\section*{Residual fields in a periodic cell: what the width of an interface adds}

A periodic cell contains a semiconductor layer $a$ in $0<z<d_a$ and an oxide layer $b$ in $d_a<z<L$, with $L=d_a+d_b$. Interface 1, at $z=0$ or equivalently $z=L$, carries the charge $+\sigma$ per area. Interface 2, at $z=d_a$, carries $-\sigma$, so the cell is neutral. We first find the fields for interfaces of zero thickness, then give the interfaces a width and follow the change. At each prompt, write down your answer before reading on.

The premises are these.
\begin{enumerate}
\item All quantities depend on $z$ alone. We use SI units, the field $E=-d\phi/dz$ is positive toward $+z$, and $e>0$ is the elementary charge.
\item The response is linear and local, $D=\varepsilon_0\varepsilon(z)E$. The static relative permittivity $\varepsilon(z)$ is positive and equals $\varepsilon_a$ and $\varepsilon_b$ inside the two layers.
\item The charge density $\rho$ in $dD/dz=\rho$ is fixed and belongs to the interfaces. It excludes the polarization described by $\varepsilon$, and there are no mobile carriers.
\item The cell is short-circuited: $\phi(z+L)=\phi(z)$, so $\oint E\,dz=0$, where $\oint$ runs over one period.
\item Each interface is a plane. The permittivity jumps there, the whole interface charge lies on it, and $\phi$ is continuous across it.
\end{enumerate}
Premise 5 is the one under examination. The other four stay in force throughout.

\subsection*{1. The fields for sharp interfaces}

\textbf{Predict.} The displacement jumps by $\sigma$ at interface 1. Does that fix the field in layer $a$, or does the thickness of the oxide matter too?

\medskip
Inside each layer $\rho=0$, so the fields $E_a$ and $E_b$ are uniform. Gauss's law at interface 1 gives
\begin{equation}
\varepsilon_0\left(\varepsilon_aE_a-\varepsilon_bE_b\right)=\sigma .
\label{eq:gauss}
\end{equation}
Interface 2 gives the same equation with both sides negated, so a second condition is needed. The short circuit supplies it:
\begin{equation}
E_ad_a+E_bd_b=0 .
\label{eq:loop}
\end{equation}
Insert $E_b=-E_ad_a/d_b$ into Eq.~\eqref{eq:gauss}, and mark the sharp-interface solution with a superscript $(0)$:
\begin{equation}
E_a^{(0)}=\frac{\sigma d_b}{\varepsilon_0\left(\varepsilon_ad_b+\varepsilon_bd_a\right)},
\qquad
E_b^{(0)}=-\frac{d_a}{d_b}\,E_a^{(0)} .
\label{eq:sharp}
\end{equation}
The oxide thickness does matter, through the ratio $d_a/d_b$. For $\sigma>0$ both fields point from the positive interface to the negative one, along opposite directions of $z$.

Call a thickness divided by its permittivity a reduced thickness. Let $S$ be the reduced thickness of the cell and $f$ the share of it that belongs to layer $a$:
\begin{equation}
S=\frac{d_a}{\varepsilon_a}+\frac{d_b}{\varepsilon_b},
\qquad
f=\frac{d_a}{\varepsilon_aS} .
\label{eq:Sf}
\end{equation}
Equation~\eqref{eq:sharp} then reads
\begin{equation}
D_a^{(0)}=(1-f)\,\sigma,
\qquad
D_b^{(0)}=-f\sigma .
\label{eq:split}
\end{equation}
The flux leaving the positive sheet divides between the two layers, and the layer of smaller reduced thickness takes the larger part.

\subsection*{2. Where the assumption enters}

Now replace each plane by a zone of finite width around it. Within a zone, $\varepsilon(z)$ and $\rho(z)$ may have any profile, provided the net charges remain $+\sigma$ and $-\sigma$. The zones do not meet, so each layer keeps an interior, and $E_a$ and $E_b$ now denote the fields in those interiors. The planes $z=0$ and $z=d_a$ remain as reference planes that define $d_a$ and $d_b$.

\medskip
\textbf{Predict.} Which of Eqs.~\eqref{eq:gauss} and \eqref{eq:loop} survives this change?

\medskip
Integrating $dD/dz=\rho$ across a zone gives its net charge, whatever the profile. Equation~\eqref{eq:gauss} therefore survives. Equation~\eqref{eq:loop} does not: it replaced $\oint E\,dz$ by two products of field and thickness, which requires each interior field to persist up to the reference planes. This replacement is where premise 5 entered.

One consequence follows without further work. Since $D_a-D_b=\sigma$ both before and after the change, the two displacements shift by the same amount:
\begin{equation}
D_a=D_a^{(0)}+\delta D,
\qquad
D_b=D_b^{(0)}+\delta D .
\label{eq:shift}
\end{equation}
A single unknown, $\delta D$, holds the whole correction.

\subsection*{3. Closing the loop with finite zones}

Choose a point $z_0$ in the interior of the oxide, just before zone 1, and accumulate the charge from there:
\begin{equation}
Q(z)=\int_{z_0}^{z}\rho(z')\,dz',
\qquad
D(z)=D_b+Q(z) .
\label{eq:Q}
\end{equation}
Thus $Q=\sigma$ in the interior of $a$ and $Q=0$ in the interior of $b$. Premise 4 becomes
\begin{equation}
D_b\oint\frac{dz}{\varepsilon}+\oint\frac{Q}{\varepsilon}\,dz=0 .
\label{eq:closure}
\end{equation}

\textbf{Predict.} The profiles inside the zones are arbitrary functions. How many numbers drawn from them are needed to fix the interior fields?

\medskip
Two suffice, one for each integral in Eq.~\eqref{eq:closure}. Let $\varepsilon_s(z)$ and $Q_s(z)$ be the step profiles of the sharp cell, for which the two integrals equal $S$ and $\sigma d_a/\varepsilon_a=\sigma fS$. Define the excesses
\begin{equation}
\lambda=\oint\left(\frac{1}{\varepsilon}-\frac{1}{\varepsilon_s}\right)dz,
\qquad
m=\oint\left(\frac{Q}{\varepsilon}-\frac{Q_s}{\varepsilon_s}\right)dz .
\label{eq:excess}
\end{equation}
Both integrands vanish outside the zones. The length $\lambda$ is the extra reduced thickness, and $m$ has the dimension of a dipole moment per area. Equation~\eqref{eq:closure} now reads
\begin{equation}
D_b\,(S+\lambda)+\sigma fS+m=0 .
\label{eq:closure2}
\end{equation}
Put $D_b=-f\sigma+\delta D$. The terms in $\sigma fS$ cancel, leaving
\begin{equation}
\delta D=\frac{\varepsilon_0\Delta}{S+\lambda},
\qquad
\Delta=\frac{\sigma f\lambda-m}{\varepsilon_0} .
\label{eq:dD}
\end{equation}
The denominator is the integral of $1/\varepsilon$ over the cell and so is positive.

To interpret the voltage $\Delta$, keep the old value $D_b^{(0)}$ in Eq.~\eqref{eq:Q} and integrate $-E$ once through the cell with its zones. The potential fails to return to its starting value and rises by $\Delta$. The uniform displacement $\delta D$ is what removes this mismatch. The interior fields are
\begin{equation}
E_a=E_a^{(0)}+\frac{\Delta}{\varepsilon_a(S+\lambda)},
\qquad
E_b=E_b^{(0)}+\frac{\Delta}{\varepsilon_b(S+\lambda)} .
\label{eq:full}
\end{equation}
These hold under premises 1--4 for zones of any width that leave both layers an interior.

\subsection*{4. The first correction}

Shrink both zones toward their reference planes by a factor $\eta$, keeping the values that $\varepsilon$ and $Q$ take within them. Both $\lambda$ and $m$ are then proportional to $\eta$, and so is $\Delta$.

\medskip
\textbf{Predict.} Which occurrence of $\lambda$ can be dropped at first order in the width? Does the correction strengthen both fields?

\medskip
The $\lambda$ inside $\Delta$ is of first order and must stay. The $\lambda$ in the denominator multiplies a quantity that is already of first order, so it first acts at second order. The first correction is
\begin{equation}
\delta E_a^{(1)}=\frac{\varepsilon_b\Delta}{\varepsilon_ad_b+\varepsilon_bd_a},
\qquad
\delta E_b^{(1)}=\frac{\varepsilon_a\Delta}{\varepsilon_ad_b+\varepsilon_bd_a} .
\label{eq:first}
\end{equation}
For $\sigma\neq0$ the relative corrections are
\begin{equation}
r\equiv\frac{\delta E_a^{(1)}}{E_a^{(0)}}=\frac{\varepsilon_0\varepsilon_b\Delta}{\sigma d_b},
\qquad
\frac{\delta E_b^{(1)}}{E_b^{(0)}}=-\frac{1-f}{f}\,r .
\label{eq:rel}
\end{equation}
The two added fields point the same way, while the original fields oppose each other. A small correction therefore strengthens one field and weakens the other, and the ratio $E_b/E_a$ departs from $-d_a/d_b$.

Comparison with Eq.~\eqref{eq:full} also gives the error of stopping at first order. In either layer the full change $\delta E=E-E^{(0)}$ is
\begin{equation}
\delta E=\frac{\delta E^{(1)}}{1+\lambda/S} .
\label{eq:resum}
\end{equation}
There are thus two separate criteria. The sharp result for $E_a$ is changed little when $|r|\ll1$ and $|\lambda|\ll S$, whereas the first correction represents the full change well whenever $|\lambda|\ll S$, even if $r$ is large.

\subsection*{5. A Si/HfO$_2$ cell with unequal oxygen terminations}

Take $d_a=4$~nm of silicon and $d_b=3$~nm of oxide. For silicon we use the compiled bulk value $\varepsilon_a=11.7$ (Ioffe Institute). The HfO$_2$ layer is represented by a model oxide with an assumed $\varepsilon_b=20$. We assume that the oxygen-poor termination is interface 1 and the oxygen-rich one is interface 2, with an assumed charge $\sigma/e=0.1$~nm$^{-2}$. All the numbers that follow belong to this model.

Equations~\eqref{eq:sharp} and \eqref{eq:Sf} give $S=0.492$~nm, $f=0.695$ and
\begin{equation}
E_a^{(0)}=47.2\ \mathrm{mV/nm},
\qquad
E_b^{(0)}=-62.9\ \mathrm{mV/nm} .
\label{eq:num0}
\end{equation}

Keep the oxygen-poor interface sharp. At the oxygen-rich one, let an interlayer of assumed thickness $t=0.3$~nm and assumed permittivity $\varepsilon_i=6$ replace the first part of the oxide, so that $L$ is unchanged. The sheet $-\sigma$ lies at $z=d_a+x$, with $0\le x\le t$. To allow for a neutral transfer of charge across the interlayer, add a sheet $+q$ at $z=d_a$ and a sheet $-q$ at $z=d_a+t$.

\medskip
\textbf{Predict.} Take $q=0$ and note that $\varepsilon_i<\varepsilon_b$. Does the interlayer raise or lower the field in silicon? Is the relative change about $t/L$, which is $4.3$\,\%?

\medskip
Within the interlayer, $Q=\sigma+q$ up to the sheet $-\sigma$ and $Q=q$ beyond it, whereas $Q_s=0$ and $\varepsilon_s=\varepsilon_b$. Equation~\eqref{eq:excess} gives
\begin{equation}
\lambda=t\left(\frac{1}{\varepsilon_i}-\frac{1}{\varepsilon_b}\right),
\qquad
m=\frac{\sigma x+qt}{\varepsilon_i} .
\label{eq:model}
\end{equation}
Inserting these into Eqs.~\eqref{eq:dD} and \eqref{eq:rel} yields
\begin{equation}
r=\kappa\left[f\left(1-\frac{\varepsilon_i}{\varepsilon_b}\right)-\frac{x}{t}-\frac{q}{\sigma}\right],
\qquad
\kappa=\frac{t/\varepsilon_i}{d_b/\varepsilon_b} .
\label{eq:rmodel}
\end{equation}
The scale of the correction is $\kappa$, the reduced thickness of the interlayer over that of the oxide. Here $\kappa=0.333$, which is $7.8$ times $t/L$. At fixed thicknesses and $\varepsilon_i$, a higher oxide permittivity raises $\kappa$ in proportion.

The sign depends on where the charge sits. For $x=0$ the interlayer lies on the oxide route between the two sheets, increases the reduced thickness of that route, and diverts flux into the silicon. For $x=t$ it lies on the silicon route, and the silicon field falls. With $q=0$ the correction vanishes at
\begin{equation}
x^{*}=tf\left(1-\frac{\varepsilon_i}{\varepsilon_b}\right)=0.146\ \mathrm{nm} .
\label{eq:xstar}
\end{equation}
There $\Delta=0$, so the full change vanishes as well.

The table lists three cases. Cases A and B have $q=0$, and case C has an assumed $q/e=0.1$~nm$^{-2}$. The last three columns come from Eq.~\eqref{eq:full}.

\begin{center}
\begin{tabular}{lcrrrrr}
\hline
Case & $x$ & $\Delta$ & $r$ & $\delta E_a/E_a^{(0)}$ & $E_a$ & $E_b$ \\
 & & (mV) & (\%) & (\%) & (mV/nm) & (mV/nm) \\
\hline
A & $0$ & $44.0$ & $16.2$ & $15.1$ & $54.3$ & $-58.7$ \\
B & $t$ & $-46.5$ & $-17.1$ & $-16.0$ & $39.6$ & $-67.3$ \\
C & $t$ & $-136.9$ & $-50.4$ & $-47.1$ & $25.0$ & $-75.9$ \\
\hline
\end{tabular}
\end{center}

In all three cases the relative change exceeds $t/L$ in magnitude, and in case C the silicon field is roughly halved. The three share $\lambda=0.0350$~nm. By Eq.~\eqref{eq:resum}, the first correction overstates the full change by the same fraction in each, $\lambda/S=7.1$\,\%.

The position $x$ of the sheet $-\sigma$ runs across the interlayer in the plot, which compares the full change $\delta E_a/E_a^{(0)}$ with the first correction $r$ at fixed $t=0.3$~nm and $\varepsilon_i=6$. For $q=0$ both lines fall from case A at $x=0$ to case B at $x=t$ and pass through zero together at $x^{*}$. For $q=\sigma$ they lie below zero throughout and end in case C, with $r$ still close to the full change although the correction is large.

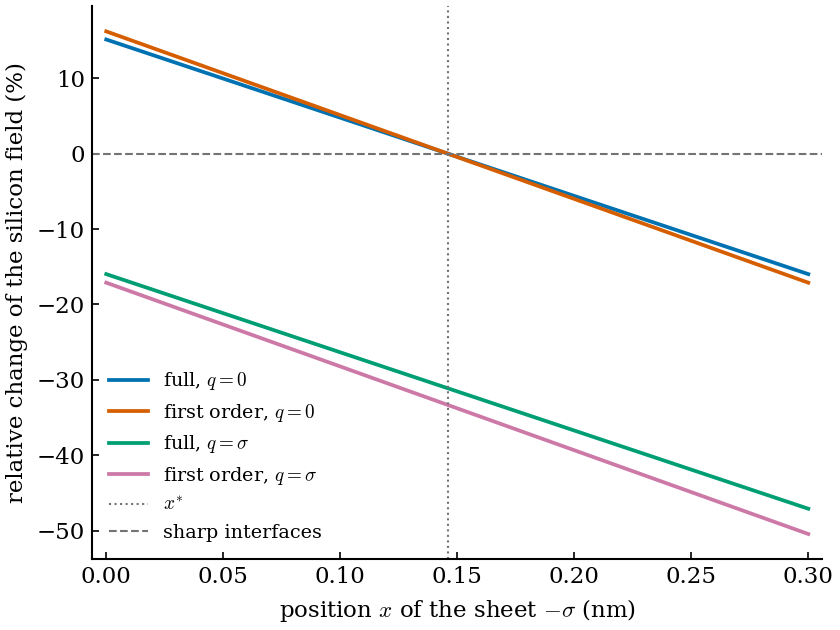

\subsection*{6. The consequence for band offsets}

In the interior of each layer, take the valence band edge to be a constant of the material minus $e\phi(z)$. Extrapolate these straight lines to the reference planes. Define the offset $B_j$ at interface $j$ as the edge of $a$ minus the edge of $b$ at that plane.

\medskip
\textbf{Predict.} Can Eq.~\eqref{eq:sharp} describe a cell whose two terminations have different offsets?

\medskip
The edge of $a$ rises by $eE_ad_a$ from interface 1 to interface 2. The edge of $b$ rises by $eE_bd_b$ from interface 2 to the periodic image of interface 1. Hence
\begin{equation}
B_2-B_1=e\left(E_ad_a+E_bd_b\right)=\frac{e\Delta}{1+\lambda/S} ,
\label{eq:offset}
\end{equation}
where the second equality uses Eq.~\eqref{eq:full}. Equation~\eqref{eq:loop} is therefore the statement that the two extrapolated offsets are equal, and the answer is no. In the model, $B_2-B_1$ is $41.1$~meV in case A, $-43.4$~meV in case B and $-127.8$~meV in case C.

\medskip
\textbf{Predict.} Multiply both layer thicknesses by $n$ and leave the zones unchanged. Which effects of the interface width fade as $n$ grows?

\medskip
The scaling turns $S$ into $nS$ and leaves $f$, $\lambda$, $\Delta$ and both fields of Eq.~\eqref{eq:sharp} unchanged. With $r$ and $S$ still denoting the values for the original cell,
\begin{equation}
\frac{\delta E_a}{E_a^{(0)}}=\frac{r}{n+\lambda/S},
\qquad
B_2-B_1=\frac{n\,e\Delta}{n+\lambda/S} .
\label{eq:scale}
\end{equation}
The field correction falls off as $1/n$ at large $n$, so Eq.~\eqref{eq:sharp} is the thick-layer limit under premises 1--4. The difference between the offsets does not fade: it tends to $e\Delta$.

Reducing the field correction in case C to $5$\,\% in magnitude takes $n=10.0$. The band edges then tilt across the silicon by $eE_a\,nd_a=1.80$~eV, against $0.0998$~eV in the original cell. The compiled silicon gap, $1.12$~eV (Wing 2021), lies between these two values. In the enlarged model cell the valence edge at one face of the silicon is thus above the conduction edge at the other, and no common Fermi level can lie within the gap throughout the layer. In the original cell the edges do not overlap, and Eq.~\eqref{eq:full} accounts for the interface width at that size.